# Retention-time scatter under self-slowing leakage

A storage node that loses electrons one at a time reaches its failure level after a random time. Let the rate of the next loss be $r_0e^{-aj}$ when $j$ electrons have already left. The time $T_k$ to lose $k$ electrons then has the squared relative spread

$$
c_k^2\equiv\frac{\operatorname{Var}T_k}{\langle T_k\rangle^2}=\frac{\tanh(a/2)}{\tanh(ak/2)}\;\xrightarrow{\;k\to\infty\;}\;\tanh\frac a2 . \tag{1}
$$

At a constant rate the same quantity is $1/k$, so a larger electron budget makes the retention time as sharp as we wish. For $a>0$ no choice of $k$ brings it below $\tanh(a/2)$, which we call the floor. Route A obtains (1) by adding random waiting times. Route B obtains it from the master equation for the charge state, without using a waiting-time distribution.

## Model and conventions

The model has four premises.

- **P1, single losses.** Electrons leave one at a time and none returns. The state of the cell is the number $j$ of electrons lost, with $j=0$ at $t=0$.
- **P2, no memory.** In state $j$ the probability of a loss during a short interval $dt$ is $r_j\,dt$, whatever the earlier history and however long the cell has been in that state.
- **P3, geometric slowing.** For $0\le j\le k-1$ the rates are $r_j=r_0e^{-aj}$, with constants $r_0>0$ and $a>0$.
- **P4, sharp failure level.** The retention time $T_k$ is the instant of the $k$-th loss. The integer $k\ge1$ is fixed and does not exceed the number of electrons stored.

Angle brackets denote an average over repeated runs with the same $r_0$, $a$ and $k$, and $\operatorname{Var}X=\langle X^2\rangle-\langle X\rangle^2$. The relative spread $c_k$ is the standard deviation divided by the mean. We write $q_e$ for the positive elementary charge and abbreviate

$$
\lambda=e^{a},\qquad \Lambda=\lambda^k=e^{ak}.
$$

The definition of the hyperbolic tangent gives

$$
\frac{\lambda-1}{\lambda+1}=\tanh\frac a2,\qquad \frac{\Lambda-1}{\Lambda+1}=\tanh\frac{ak}{2}. \tag{2}
$$

### The feedback parameter of a floating gate

To connect $a$ with a cell, take a conducting floating gate of constant total capacitance $C_T$, of which $C_G$ is the capacitance to the control gate. All terminals are held at fixed potentials during retention. The loss of one electron raises the floating-gate potential by $q_e/C_T$. It therefore lowers the voltage $U$ that drives electrons out through the tunnel oxide by the same amount, and $U_j=U_0-jq_e/C_T$.

We assume a leakage rate proportional to $\exp(U/V_s)$, where the slope voltage $V_s$ is a constant of the model. Inserting $U_j$ gives P3 with

$$
a=\frac{q_e}{C_TV_s}. \tag{3}
$$

We take the transistor to be at threshold when its floating gate is at a fixed potential. A control-gate change $\delta V$ moves that potential by $C_G\,\delta V/C_T$, so each lost electron lowers the threshold voltage by $q_e/C_G$. An allowed threshold loss thus fixes $k$.

## Route A: adding the waiting times

### A1. The distribution of one wait

Let $W_j$ be the time spent in state $j$, and let $H_j(w)$ be the probability that $W_j$ exceeds $w$. The cell is still in state $j$ at $w+dw$ if it was there at $w$ and lost nothing during $dw$. By P2,

$$
H_j(w+dw)=H_j(w)\,(1-r_j\,dw),\qquad H_j(0)=1 .
$$

Hence $H_j'=-r_jH_j$ and $H_j(w)=e^{-r_jw}$. The probability density of the wait is $-H_j'=r_je^{-r_jw}$. With $\tau_j=1/r_j$, its first two moments are

$$
\langle W_j\rangle=\int_0^\infty w\,r_je^{-r_jw}\,dw=\tau_j,\qquad
\langle W_j^2\rangle=\int_0^\infty w^2\,r_je^{-r_jw}\,dw=2\tau_j^2 .
$$

The variance is $\tau_j^2$. Each single wait therefore has a standard deviation equal to its mean.

### A2. The sum of the waits

By P1 and P4 the cell passes through the states $0,1,\dots,k-1$ once each, so

$$
T_k=W_0+W_1+\dots+W_{k-1}.
$$

By P2 the density of $W_j$ is the same whatever values the earlier waits took. The joint density therefore factorises, the waits are independent, and all covariances between different waits vanish. Means and variances then both add:

$$
\langle T_k\rangle=\sum_{j=0}^{k-1}\tau_j,\qquad
\operatorname{Var}T_k=\sum_{j=0}^{k-1}\tau_j^2,\qquad
c_k^2=\frac{\sum_j\tau_j^2}{\left(\sum_j\tau_j\right)^2}. \tag{4}
$$

Equation (4) holds for any sequence of positive rates, since P3 has not yet been used. Equal rates give $c_k^2=k/k^2=1/k$. The Cauchy–Schwarz inequality, $(\sum_j\tau_j)^2\le k\sum_j\tau_j^2$, shows that unequal rates give a larger value.

### A3. The geometric series

Under P3 the mean waits are $\tau_j=\lambda^j/r_0$. The two sums in (4) are geometric series with ratios $\lambda$ and $\lambda^2$:

$$
\langle T_k\rangle=\frac{1}{r_0}\,\frac{\Lambda-1}{\lambda-1},\qquad
\operatorname{Var}T_k=\frac{1}{r_0^2}\,\frac{\Lambda^2-1}{\lambda^2-1}. \tag{5}
$$

Divide the variance by the squared mean. The rate $r_0$ cancels, and factorising both differences of squares leaves

$$
c_k^2=\frac{(\Lambda-1)(\Lambda+1)}{(\lambda-1)(\lambda+1)}\cdot\frac{(\lambda-1)^2}{(\Lambda-1)^2}
=\frac{\lambda-1}{\lambda+1}\cdot\frac{\Lambda+1}{\Lambda-1}.
$$

By (2) this is $\tanh(a/2)/\tanh(ak/2)$. At fixed $a>0$ the denominator tends to 1 as $k$ grows, which completes the first derivation of (1).

### A4. Why the averaging stops

Sum the two series over the last $m$ waits, from $j=k-m$ to $k-1$, and divide by the totals in (5). These waits supply the fractions

$$
\frac{1-e^{-am}}{1-e^{-ak}}\ \text{ of the mean},\qquad
\frac{1-e^{-2am}}{1-e^{-2ak}}\ \text{ of the variance}. \tag{6}
$$

For $ak\gg1$ both fractions become independent of $k$. With weak feedback, $a\ll1$, a final group of waits whose number is of order $1/a$ then carries most of the mean and most of the variance. Raising $k$ makes the waits in this group longer without making the group larger. The mean and the standard deviation both grow by the factor $\lambda$ per added electron in this limit, and their ratio stays fixed.

## Route B: conserved averages of the master equation

### B1. The failure time as an outgoing flux

Let $p_j(t)$ be the probability that the cell is in state $j$ at time $t$. By P1 and P2, probability enters state $j$ from state $j-1$ and leaves it for state $j+1$:

$$
\frac{dp_j}{dt}=r_{j-1}p_{j-1}-r_jp_j,\qquad 0\le j\le k-1 . \tag{7}
$$

The gain term is absent for $j=0$. By P4, the sum $\sum_{j=0}^{k-1}p_j(t)$ is the probability that the cell has not yet failed. When the equations (7) are added, the internal fluxes cancel and this sum is seen to decrease at the rate $r_{k-1}p_{k-1}$. That outgoing flux is the probability density of $T_k$.

The coefficient matrix of (7) is triangular, with the distinct negative diagonal entries $-r_j$. Each $p_j$ is therefore a finite combination of decaying exponentials. It follows that any polynomial in $t$ times $p_j$ vanishes as $t\to\infty$, that the density of $T_k$ integrates to 1, and that its moments are finite.

Introduce a scaled time, a scaled failure time and scaled rates:

$$
s=r_0(\lambda-1)\,t,\qquad S=r_0(\lambda-1)\,T_k,\qquad \rho_j=\frac{\lambda^{-j}}{\lambda-1}.
$$

Equation (7) keeps its form, with $s$ in place of $t$ and $\rho_j$ in place of $r_j$. The density of $S$ is $f(s)=\rho_{k-1}p_{k-1}(s)$. Since $S$ is a constant multiple of $T_k$, the two have the same relative spread.

### B2. A balance identity

Take a function $g(j,s)$ that is a polynomial in $s$ for each $j=0,\dots,k$. Form its weighted sum over the states that have not failed,

$$
G(s)=\sum_{j=0}^{k-1}g(j,s)\,p_j(s).
$$

Differentiate, and use the master equation for $dp_j/ds$. In the gain term, shift the summation index by one and then add and subtract the term with $j=k-1$:

$$
\sum_{j=1}^{k-1}g(j,s)\,\rho_{j-1}p_{j-1}=\sum_{j=0}^{k-1}g(j+1,s)\,\rho_jp_j-g(k,s)\,f(s).
$$

Collecting the terms that multiply $p_j$ gives

$$
\frac{dG}{ds}=\sum_{j=0}^{k-1}p_j\,\mathcal Dg(j,s)-g(k,s)\,f(s),
$$

where the operator $\mathcal D$ is defined by

$$
\mathcal Dg(j,s)=\frac{\partial g(j,s)}{\partial s}+\rho_j\left[g(j+1,s)-g(j,s)\right].
$$

Now choose $g$ such that $\mathcal Dg=0$, and integrate from $s=0$ to infinity. By B1, $G$ vanishes at the upper limit. The integral of $g(k,s)f(s)$ is the average of $g(k,S)$, so

$$
\langle g(k,S)\rangle=\sum_{j=0}^{k-1}g(j,0)\,p_j(0). \tag{8}
$$

The average of such a function at failure equals its average at the start. For the start prescribed in P1 the right side is $g(0,0)$. A solution of $\mathcal Dg=0$ that is linear in $s$ will thus give $\langle S\rangle$, and a quadratic one will give $\langle S^2\rangle$, with no need to solve for the $p_j$.

### B3. Two solutions

The difference term of $\mathcal D$ acts on the first two powers of $\lambda^j$ as follows:

$$
\rho_j\left(\lambda^{j+1}-\lambda^{j}\right)=1,\qquad
\rho_j\left(\lambda^{2j+2}-\lambda^{2j}\right)=(\lambda+1)\,\lambda^{j}. \tag{9}
$$

The first relation shows that

$$
g_1(j,s)=\lambda^j-s
$$

satisfies $\mathcal Dg_1=-1+1=0$. For the second solution, try $g_2=\lambda^{2j}+As\lambda^j+Bs^2$ with constants $A$ and $B$. Using both relations in (9),

$$
\mathcal Dg_2=(A+\lambda+1)\,\lambda^j+(A+2B)\,s .
$$

This vanishes for all $j$ and $s$ when $A=-(\lambda+1)$ and $B=(\lambda+1)/2$. Hence

$$
g_2(j,s)=\lambda^{2j}-(\lambda+1)\,s\,\lambda^j+\tfrac12(\lambda+1)\,s^2 .
$$

### B4. The moments

Both functions equal 1 at $j=0$, $s=0$, and at failure $\lambda^j$ takes the value $\Lambda$. Equation (8) therefore gives the pair

$$
\Lambda-\langle S\rangle=1,\qquad
\Lambda^2-(\lambda+1)\Lambda\langle S\rangle+\tfrac12(\lambda+1)\langle S^2\rangle=1 . \tag{10}
$$

The first equation gives $\langle S\rangle=\Lambda-1$. Inserting this in the second gives

$$
\langle S^2\rangle=2\Lambda(\Lambda-1)-\frac{2(\Lambda^2-1)}{\lambda+1}.
$$

Subtract $\langle S\rangle^2$ and use $2\Lambda(\Lambda-1)-(\Lambda-1)^2=\Lambda^2-1$:

$$
\operatorname{Var}S=(\Lambda^2-1)\left(1-\frac{2}{\lambda+1}\right)=(\Lambda^2-1)\,\frac{\lambda-1}{\lambda+1}.
$$

Division by $(\Lambda-1)^2$ and use of (2) yield

$$
c_k^2=\frac{\Lambda+1}{\Lambda-1}\cdot\frac{\lambda-1}{\lambda+1}=\frac{\tanh(a/2)}{\tanh(ak/2)},
$$

which completes the second derivation of (1). Undoing the time scaling also reproduces the mean and the variance in (5) separately.

## What each route assumes

Both routes start from P1–P4, and neither expands in $a$ or in $1/k$. Equation (1) therefore holds for every $a>0$ and every $k$ for which those premises hold. The routes use the premises at different steps, so they extend in different directions.

| Premise | Use in Route A | Use in Route B |
|---|---|---|
| P1 | Each state contributes one wait | Flux runs from $j$ to $j+1$, starting at $j=0$ |
| P2 | Waits are exponential and independent | The $p_j$ obey the closed equations (7) |
| P3 | The sums in (4) are geometric | The differences close as in (9) |
| P4 | The sum has a fixed number of terms | $\lambda^j$ has the fixed value $\Lambda$ at failure |

### Route A

Route A needs less than P2. Equation (4) follows if the waits are uncorrelated and each has a variance equal to its squared mean. If the variances are instead $\eta\tau_j^2$, with one constant $\eta$ and the same means, the same steps give

$$
c_k^2=\eta\,\frac{\tanh(a/2)}{\tanh(ak/2)}.
$$

For example, let each loss consist of $n$ successive independent exponential stages, each of rate $nr_j$. The mean wait is still $\tau_j$, its variance is $n(\tau_j/n)^2$, and $\eta=1/n$. The height of the floor thus depends on the statistics of a single loss as well as on $a$.

Route A uses P3 at the last step, so (4) can be applied to other slowing laws. For mean waits that grow linearly, $\tau_j=(j+1)\tau_0$, the sums of the first $k$ integers and of their squares give

$$
c_k^2=\frac{2(2k+1)}{3k(k+1)},
$$

which tends to zero as $4/(3k)$. Slowing as such is therefore not sufficient to produce a floor.

Route A also takes $r_0$ to be the same in every run. In an array whose cells share $a$ and $k$ but differ in $\tau_0=1/r_0$, write $T_k=\tau_0Y$. The factor $Y$ is the retention time of a cell with unit initial rate, and it is independent of $\tau_0$. First and second moments then factorise. If $\tau_0$ has relative spread $c_\tau$ over the array, the total spread obeys

$$
1+c_{\mathrm{tot}}^2=(1+c_\tau^2)(1+c_k^2).
$$

Making the cells identical lowers $c_{\mathrm{tot}}$ to $c_k$ and no further. In this sense the scatter is irreducible: at given $a$, neither uniform cells nor a larger $k$ takes its square below $\tanh(a/2)$.

### Route B

Route B needs the master equation (7), with rates that depend on the present state and not on the time or the history. It needs the boundary term at infinite time to vanish, which B1 proves for finite $k$. It uses P3 in constructing $g_1$ and $g_2$: the factor $\lambda^{-j}$ in the rate removes one power of $\lambda^j$ in (9), so that a few terms suffice to solve $\mathcal Dg=0$.

Route B does not need a sharp initial state, because (8) holds for any initial distribution. Let the programmed charge vary from run to run, with $j$ counted from the fullest initial state and the failure level kept at $k$. Define

$$
u=\sum_j\lambda^jp_j(0),\qquad v=\sum_j\lambda^{2j}p_j(0),
$$

where all initial states lie below $k$. The right sides of the two equations in (10) become $u$ and $v$. Solving as before gives

$$
\langle S\rangle=\Lambda-u,\qquad
\operatorname{Var}S=\frac{\lambda-1}{\lambda+1}\,\Lambda^2+\frac{2v}{\lambda+1}-u^2 .
$$

As $k$ grows with the initial distribution held fixed, the terms in $\Lambda^2$ dominate both the variance and the squared mean. Their ratio again tends to $\tanh(a/2)$, so a fixed spread of the programmed charge leaves the floor unchanged.

## Approach to the floor

A cell stores a finite number of electrons, so we need the distance from the limit at finite $k$. Equation (1) can be rewritten as

$$
c_k^2=\tanh\frac a2\,\left(1+\frac{2}{e^{ak}-1}\right). \tag{11}
$$

This decreases with $k$ and stays above the floor. For $ak\ll1$ both hyperbolic tangents in (1) can be replaced by their arguments, and $c_k^2\to1/k$. The constant-rate law $1/k$ crosses the floor at $k_\times=\coth(a/2)$, which is $2/a$ to leading order in $a$.

Write $c_\infty=\sqrt{\tanh(a/2)}$ for the limiting relative spread. By (1), $c_k$ exceeds $c_\infty$ by no more than a fraction $\epsilon$ once

$$
k\ge\frac2a\,\operatorname{artanh}\frac{1}{(1+\epsilon)^2}. \tag{12}
$$

For weak feedback, $\tanh(a/2)=a/2-a^3/24+\dots$, and (3) gives the leading-order form

$$
c_\infty\simeq\sqrt{\frac{q_e}{2C_TV_s}} . \tag{13}
$$

## A 90 nm model cell

Take a square floating gate of side $L$ = 90 nm. The following parameters are assumed, and the results belong to this model cell:

- tunnel-oxide thickness $d$ = 9 nm and relative permittivity $\varepsilon_r$ = 4;
- coupling ratio $C_G/C_T$ = 0.6, with the rest of $C_T$ given by the parallel-plate capacitance $\varepsilon_r\varepsilon_0L^2/d$ of the tunnel oxide;
- slope voltage $V_s$ = 0.2 V and initial loss rate $r_0$ = 1.0 × 10⁻⁵ per second;
- an initial store of 1200 electrons, with P3 holding for every $k$ used below.

The total capacitance is 7.97 × 10⁻¹⁷ F, and each lost electron lowers the threshold by 3.35 mV. Equation (3) gives $a$ = 0.0101. The floor is $\tanh(a/2)$ = 0.00503, which corresponds to $c_\infty$ = 7.09 %. The crossover lies at $k_\times$ = 199 electrons.

The table follows from (1) and (5). Its last column is the relative spread of a cell with a constant loss rate.

| $k$ | Threshold loss (V) | $\langle T_k\rangle$ (s) | $c_k$ (%) | $1/\sqrt k$ (%) |
|---|---|---|---|---|
| 10 | 0.0335 | 1.05 × 10⁶ | 31.6 | 31.6 |
| 30 | 0.101 | 3.48 × 10⁶ | 18.3 | 18.3 |
| 100 | 0.335 | 1.71 × 10⁷ | 10.4 | 10 |
| 500 | 1.68 | 1.50 × 10⁹ | 7.14 | 4.47 |
| 1000 | 3.35 | 2.30 × 10¹¹ | 7.09 | 3.16 |

Let the cell fail when its threshold loss first exceeds 1 V, which happens at $k$ = 299. The mean retention time is then 1.90 × 10⁸ s and the standard deviation is 1.42 × 10⁷ s. The relative spread of 7.45 % is 1.29 times the constant-rate value. By (6), the last 100 waits supply 66.7 % of the mean and 86.8 % of the variance.

By (12), the spread is within 1 % of its limiting value from $k$ = 459 onward, a count smaller than the stored charge. Widening the failure margin beyond that count lengthens the mean retention time and leaves the relative scatter within that tolerance of $c_\infty$.

The spread $c_k$ levels off at $c_\infty$ = 7.09 %, while the constant-rate value $1/\sqrt k$, which it follows at small $k$, falls through that level at $k_\times$ = 199 and keeps falling. The figure shows both against $k$ on logarithmic axes, with $c_k$ taken from (1) at the model cell's fixed $a$ = 0.0101 and with $k$ running up to the full store of 1200 electrons.

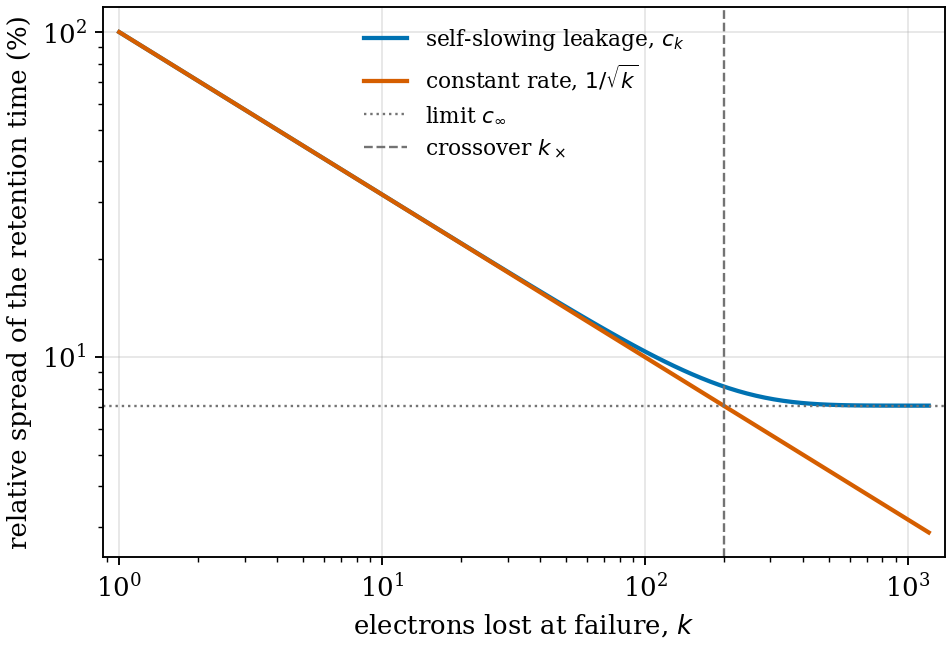

At fixed oxide thickness, permittivity, coupling ratio and slope voltage, $C_T$ is proportional to $L^2$, so (13) makes $c_\infty$ proportional to $1/L$ at weak feedback. Halving the side of the model cell multiplies $a$ by 4 and raises the limiting relative spread from 7.09 % to 14.2 %.